# Kato–Birman criterion: states outside the absolutely continuous subspace

The Kato–Birman criterion guarantees free motion at late times under an assumption on the state: it lies in the absolutely continuous subspace of the perturbed generator. Without that assumption, a part $w$ of the squared norm belongs to no free motion. For a kicked mass defect on a light site of a diatomic chain, $w$ is the fraction of the energy that stays behind, and it is of first order in the mass change.

## The criterion

Let $H$ and $H_0$ be self-adjoint and measured in angular frequency, so that a state evolves as $e^{-iHt}\psi$. A quantum Hamiltonian $\hat H$ is first divided by $\hbar$. The spectral measure $\mu_\psi$ is defined by $\langle\psi,e^{-iHt}\psi\rangle=\int e^{-i\lambda t}\,d\mu_\psi(\lambda)$. The absolutely continuous subspace $\mathcal H_{\rm ac}(H)$ consists of the vectors whose measure has a density $\rho_\psi$. We take $H_0$ to be purely absolutely continuous.

**Theorem (Kato–Birman).** If $(H-z)^{-1}-(H_0-z)^{-1}$ is trace class for some $z$ outside both spectra, the strong limits

$$W_\pm=\lim_{t\to\pm\infty}e^{iHt}e^{-iH_0t}$$

exist and are complete, meaning that their range is $\mathcal H_{\rm ac}(H)$.

With $\Omega(t)=e^{iH_0t}e^{-iHt}$, completeness of $W_+$ says that

$$\psi_+=\lim_{t\to\infty}\Omega(t)\psi\quad\text{exists for every }\psi\in\mathcal H_{\rm ac}(H).\tag{1}$$

**Potentials in three dimensions.** Take $\hat H_0=-\hbar^2\nabla^2/2{m}$ and a real $V\in L^1\cap L^2$. Because $V\in L^2$, the Kato–Rellich theorem makes $\hat H=\hat H_0+V$ self-adjoint on the domain of $\hat H_0$ and bounded below. Choose $\kappa>0$ so that $-E=-\hbar^2\kappa^2/2{m}$ lies below its spectrum, and put $R_0=(\hat H_0+E)^{-1}$ and $R=(\hat H+E)^{-1}$. The kernel of $R_0$ at distance $y$ is $(2{m}/\hbar^2)\,e^{-\kappa y}/4\pi y$, which gives the Hilbert–Schmidt norm

$$\big\||V|^{1/2}R_0\big\|_{\rm HS}^2=\Big(\frac{2{m}}{\hbar^2}\Big)^2\|V\|_1\int_0^\infty\frac{e^{-2\kappa y}}{4\pi}\,dy=\Big(\frac{2{m}}{\hbar^2}\Big)^2\frac{\|V\|_1}{8\pi\kappa}.$$

The operator $|V|^{1/2}R$ is Hilbert–Schmidt too, since it equals $|V|^{1/2}R_0$ times the bounded operator $(\hat H_0+E)R$. Hence

$$R-R_0=-\big(|V|^{1/2}R\big)^\dagger\,\mathrm{sgn}V\;\big(|V|^{1/2}R_0\big)$$

is trace class, and the theorem applies. This condition concerns the operators. The restriction on $\psi$ in (1) is a separate assumption.

## Where the assumption enters

Suppose first that $T=H-H_0$ is itself trace class. Write $T=\sum_j\theta_j|\phi_j\rangle\langle\phi_j|$ with orthonormal $\phi_j$ and nonzero $\theta_j$, so that $\|T\|_{\rm tr}=\sum_j|\theta_j|$. The contact that the state has with the perturbation after time $t$ is measured by

$$\eta(t)=\sum_j|\theta_j|\int_t^\infty\big|\langle\phi_j,e^{-iH\tau}\psi\rangle\big|^2\,d\tau .$$

For $\psi\in\mathcal H_{\rm ac}(H)$ with a bounded density, $\rho_\psi\le\Lambda$, the Kato–Rosenblum estimate reads

$$\big\|[\Omega(t)-\Omega(t')]\psi\big\|\le\big(8\pi\Lambda\|T\|_{\rm tr}\big)^{1/4}\big[\eta(t)^{1/4}+\eta(t')^{1/4}\big].$$

Convergence therefore follows from $\eta(t)\to0$, and this step uses the assumption. For an absolutely continuous $\psi$, the overlap $\langle\phi_j,e^{-iH\tau}\psi\rangle$ is the Fourier transform of a function $h_j(\lambda)$. The Cauchy–Schwarz inequality gives $|h_j|^2\le\rho_\psi\rho_j$, where $\rho_j$ is the density of the absolutely continuous part of $\phi_j$ and has integral at most 1. By Plancherel's theorem,

$$\int_{-\infty}^\infty\big|\langle\phi_j,e^{-iH\tau}\psi\rangle\big|^2d\tau=2\pi\int|h_j|^2\,d\lambda\le2\pi\Lambda .$$

Summing over $j$ gives $\eta(-\infty)\le2\pi\Lambda\|T\|_{\rm tr}$, so the tail $\eta(t)$ tends to zero. The bounded density makes each time integral finite, and the trace condition makes their sum finite.

Vectors with bounded density are dense in $\mathcal H_{\rm ac}(H)$ and $\Omega(t)$ is unitary, so (1) follows. For operators bounded below with a trace-class resolvent difference, the argument is applied to the resolvents at a real $z$ below both spectra. Birman's invariance principle then carries the limits over to $H$ and $H_0$.

## The term that appears without it

Let $H\chi=\lambda\chi$ with $\chi\neq0$. The integrands in $\eta$ are now constant in time. At least one is nonzero, since $T\chi=0$ would make $\chi$ an eigenvector of $H_0$. Thus $\eta$ is infinite, however small $\|T\|_{\rm tr}$ is.

The limit itself fails as well. The vector $\Omega(t)\chi=e^{-i\lambda t}e^{iH_0t}\chi$ keeps its norm, while its overlap with any fixed vector tends to zero by the Riemann–Lebesgue lemma. It has no strong limit.

Now take a normalised state $\psi=\psi_{\rm ac}+\psi_{\rm b}$, where $\psi_{\rm b}$ is a finite sum of eigenvectors, and let $\psi_+=\lim\Omega(t)\psi_{\rm ac}$. Its distance from a free motion with initial vector $\xi$ is $\|\Omega(t)\psi-\xi\|$. The cross terms containing $\Omega(t)\psi_{\rm b}$ vanish in the limit, which leaves

$$\lim_{t\to\infty}\big\|e^{-iHt}\psi-e^{-iH_0t}\xi\big\|^2=\|\psi_+-\xi\|^2+w,\qquad w=\|\psi_{\rm b}\|^2 .\tag{2}$$

The best free approximation is $\xi=\psi_+$. It has squared norm $1-w$ and misses the true motion by $w$ in squared norm.

## The chain as a scattering problem

Consider an infinite classical chain with displacements $u_n$ and nearest-neighbour springs $K$:

$$m_n\ddot u_n=K(u_{n+1}-2u_n+u_{n-1}).$$

Even sites carry the mass $m_{\rm L}$ and odd sites the mass $m_{\rm H}>m_{\rm L}$. The mass at site 0 is replaced by $m_{\rm d}=m_{\rm L}(1-\epsilon)$, with $0<|\epsilon|<1$ and unchanged springs. Positive $\epsilon$ means a lighter defect.

Define $p_n=\sqrt{m_n}\,\dot u_n$ and $s_n=\sqrt K\,(u_{n+1}-u_n)$. The vector $\psi=(p,s)$ has $\|\psi\|^2$ equal to twice the energy and obeys $i\dot\psi=H\psi$, with

$$H=\begin{pmatrix}0&-iC^{T}\\ iC&0\end{pmatrix},\qquad (Cp)_n=\sqrt{\frac K{m_{n+1}}}\,p_{n+1}-\sqrt{\frac K{m_n}}\,p_n .$$

The perfect chain defines $H_0$. The defect changes two entries of $C$, both in column 0, so $T$ has two nonzero eigenvalues, equal and opposite, and

$$\|T\|_{\rm tr}=2\sqrt2\,\Big|\sqrt{K/m_{\rm d}}-\sqrt{K/m_{\rm L}}\Big| .$$

The resolvent difference is $T$ multiplied by bounded operators, so the criterion holds for every defect in our range.

As initial state we take a kick to the defect atom, $\psi=(e_0,0)$, where $e_0$ is the unit vector at site 0. With the dynamical matrix $D=C^TC$ we have $\ddot p=-Dp$, and so

$$\frac{\dot u_0(t)}{\dot u_0(0)}=\langle\psi,e^{-iHt}\psi\rangle=\langle e_0,\cos(\sqrt D\,t)\,e_0\rangle .\tag{3}$$

Write $x=\omega^2$ and $G(x)=\langle e_0,(x-D)^{-1}e_0\rangle$. By (3), a pole of $G$ at $x_{\rm b}$ gives the spectral measure of $\psi$ two point masses at $\pm\sqrt{x_{\rm b}}$, each equal to half the residue. Their sum is the contribution of that pole to $w$.

## Deriving the correction

### Perfect chain

Put $a=\frac{2}{m_{\rm L}}K$, $b=\frac{2}{m_{\rm H}}K$ and $r=a/b=m_{\rm H}/m_{\rm L}$. Bloch waves with phase $k$ per two-atom cell satisfy

$$(x-a)(x-b)=ab\cos^2(k/2).\tag{4}$$

The acoustic band is $0\le x\le b$ and the optical band is $a\le x\le a+b$. Neither branch is flat, so $H_0$ is purely absolutely continuous. The diagonal resolvent element of the perfect dynamical matrix $D_0$ on a light site is

$$g(x)=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac{x-b}{(x-a)(x-b)-ab\cos^2(k/2)} .$$

Carrying out the integral gives, for $f=xg$,

$$f^2=\frac{x(x-b)}{(x-a)(x-a-b)},$$

with $f<0$ in the gap and $f>0$ above the optical band.

### The localised mode

We have $D=SD_0S$, where $S$ multiplies site 0 by $(1-\epsilon)^{-1/2}$ and leaves the other sites alone. Therefore $x-D=S\,(x-D_0-\epsilon x\,|e_0\rangle\langle e_0|)\,S$, and inverting the rank-one term gives

$$G(x)=\frac{(1-\epsilon)f}{x\,(1-\epsilon f)} .\tag{5}$$

A pole requires $\epsilon f=1$. Squaring this condition gives

$$Q(x)\equiv(x-a)(x-a-b)-\epsilon^2x(x-b)=0 .$$

The quadratic $Q$ is positive at $b$, negative at $a$ and at $a+b$, and positive at large $x$. One root thus lies in the gap and the other above the optical band. The sign of $f$ selects the gap root for a heavier defect and the upper root for a lighter one:

$$\frac{x_{\rm b}}b=\frac12+\frac{2r+\mathrm{sgn}(\epsilon)\,\Delta}{2(1-\epsilon^2)},\qquad\Delta=\sqrt{(1-\epsilon^2)^2+4r^2\epsilon^2}.\tag{6}$$

Away from the defect this mode obeys (4) with complex $k$. Its amplitude falls by a factor $e^{-\gamma}$ per cell, where

$$\cosh\gamma=\left|\frac{2(x_{\rm b}-a)(x_{\rm b}-b)}{ab}-1\right| .\tag{7}$$

### Its weight

Multiply the numerator and denominator of (5) by $1+\epsilon f$ and use $1-\epsilon^2f^2=Q/[(x-a)(x-a-b)]$. At the pole $f=1/\epsilon$ and $Q'(x_{\rm b})=\mathrm{sgn}(\epsilon)\,b\Delta$, so the residue is

$$w=\frac{2\epsilon(1-\epsilon)(x_{\rm b}-b)}{Q'(x_{\rm b})}=\frac{|\epsilon|}{1+\epsilon}\left[\frac{2r-1+\epsilon^2}{\Delta}+\mathrm{sgn}\,\epsilon\right].\tag{8}$$

Expanding gives the first correction, $w=w_1+O(\epsilon^2)$, with

$$\boxed{\,w_1=2r\,\epsilon\quad(\epsilon>0),\qquad w_1=2(r-1)\,|\epsilon|\quad(\epsilon<0).\,}\tag{9}$$

The mode leaves its band edge at second order: to leading order $x_{\rm b}-(a+b)=\epsilon^2r(a+b)$ for a lighter defect and $x_{\rm b}-a=-\epsilon^2(r-1)a$ for a heavier one. Its weight is nevertheless of first order, with a kink at $\epsilon=0$.

On either side of the kink, the power series of (8) converges up to the nearest zero of $\Delta^2$. These zeros lie at $\epsilon=\pm i\epsilon_c$, with $\epsilon_c=r-\sqrt{r^2-1}$.

### The part that scatters

Inside the bands $f(x+i0)$ is imaginary, so $1-\epsilon f$ does not vanish and the measure has the density

$$\rho(x)=-\frac{\mathrm{Im}\,G(x+i0)}{\pi}=\frac{(1-\epsilon)\sqrt{|x(x-a)(x-b)(x-a-b)|}}{\pi x\,|Q(x)|} .\tag{10}$$

At the four band edges $G$ grows no faster than an inverse square root, so they carry no point mass. The measure has no further singular part, and the kick has the form assumed in (2). Equation (3) becomes

$$\frac{\dot u_0(t)}{\dot u_0(0)}=w\cos(\sqrt{x_{\rm b}}\,t)+\int_{\rm bands}\rho(x)\cos(\sqrt x\,t)\,dx ,$$

and setting $t=0$ gives $\int\rho\,dx=1-w$.

By the Riemann–Lebesgue lemma the integral dies away, as does every component of $e^{-iHt}\psi_{\rm ac}$. The defect keeps oscillating with $w$ times its initial velocity as amplitude. The energy left in a fixed region around it is that of the localised mode, and it approaches the fraction $w$ of the total as the region is enlarged.

## Size in a model nitride chain

We take the masses of nitrogen and gallium, $m_{\rm L}$ = 14 amu and $m_{\rm H}$ = 69.7 amu, and an assumed spring constant $K$ = 100 N/m. All results below belong to this model chain. The frequencies depend on $K$, whereas $w$ and $\gamma$ are fixed by the mass ratios.

Here $r$ = 4.98 and $\epsilon_c$ = 0.101. In terms of $\nu=\omega/2\pi$, the acoustic band ends at 6.616 THz, and the optical band runs from 14.762 to 16.177 THz.

The table evaluates (6) to (9) for four rounded isotope masses on the nitrogen site and for a weak defect with an assumed mass of 14.1 amu.

| Defect | $m_{\rm d}$ (amu) | $\epsilon$ | Mode frequency (THz) | $1/\gamma$ (cells) | $w_1$ | $w$ |
|---|---|---|---|---|---|---|
| $^{12}$C | 12 | 0.1429 | 16.821 | 0.687 | 1.42 | 0.775 |
| $^{13}$C | 13 | 0.0714 | 16.365 | 1.24 | 0.711 | 0.555 |
| weak defect | 14.1 | -0.0071 | 14.761 | 17.6 | 0.0568 | 0.0571 |
| $^{15}$N | 15 | -0.0714 | 14.629 | 1.92 | 0.568 | 0.487 |
| $^{16}$O | 16 | -0.1429 | 14.344 | 1.14 | 1.14 | 0.700 |

For the weak defect, the first-order term falls short of $w$ by 0.44 percent. It exceeds $w$ by 17 percent for $^{15}$N and by 28 percent for $^{13}$C. The $^{12}$C and $^{16}$O masses have $|\epsilon|>\epsilon_c$, so their series diverge and (8) is needed. For both, $w_1$ exceeds 1, the upper bound on $w$.

The size $|\epsilon|$ of the mass change is varied in the plot at fixed $r$ = 4.98, comparing the weight (8) with its first-order term (9) for lighter and heavier defects; the points are the defects of the table. The two branches leave zero with different slopes, $2r$ and $2(r-1)$, which is the kink at $\epsilon=0$. At the radius of convergence $\epsilon_c$ = 0.101, both have already bent well below their straight lines.

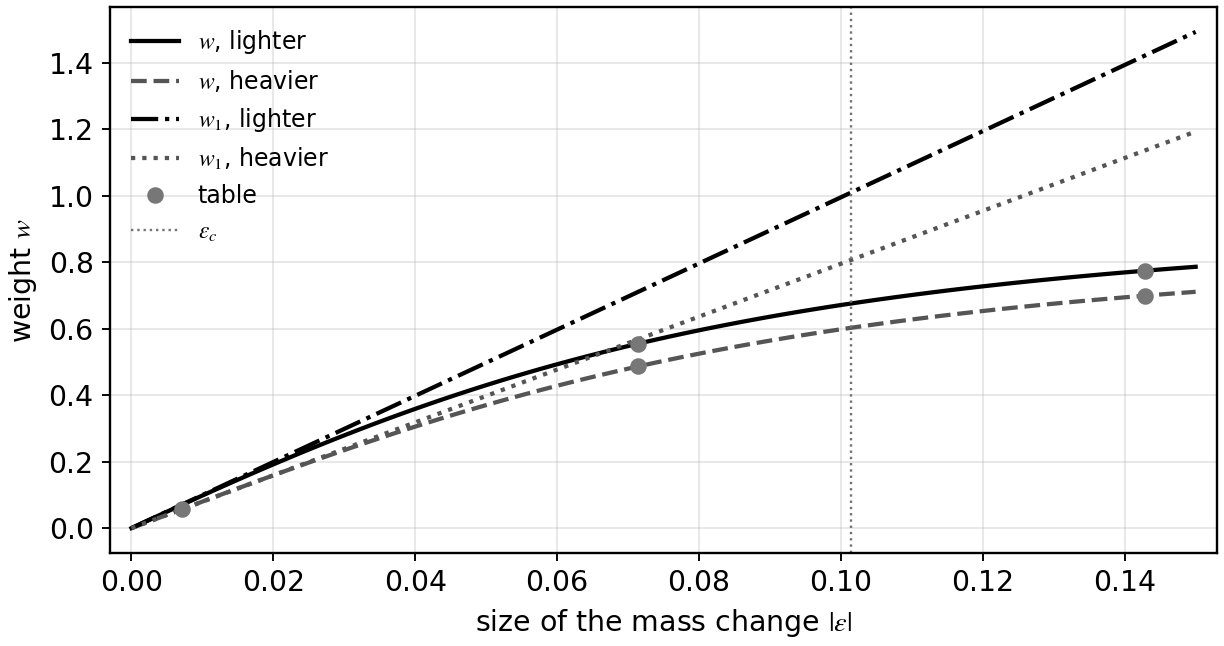

The combination that enters $\Delta$ is $2r|\epsilon|=|\epsilon|a/(b/2)$. It compares the first-order change $|\epsilon|a$ of the diagonal element $D_{00}$ with the half-width $b/2$ of the optical band in $\omega^2$. For $^{15}$N, a mass change of 7.1 percent already makes this ratio 0.71.

For the same defect $\|T\|_{\rm tr}$ = 6.29 × 10¹² s$^{-1}$ is finite, so the wave operators are complete. An incoming wave packet $\psi=W_-\xi$ lies in $\mathcal H_{\rm ac}(H)$ and has $w=0$: all its energy leaves again. For the kick, integrating (10) over each band gives 10.3 percent of the energy carried off by acoustic waves and 41.0 percent by optical waves. The remaining 48.7 percent stays in the gap mode.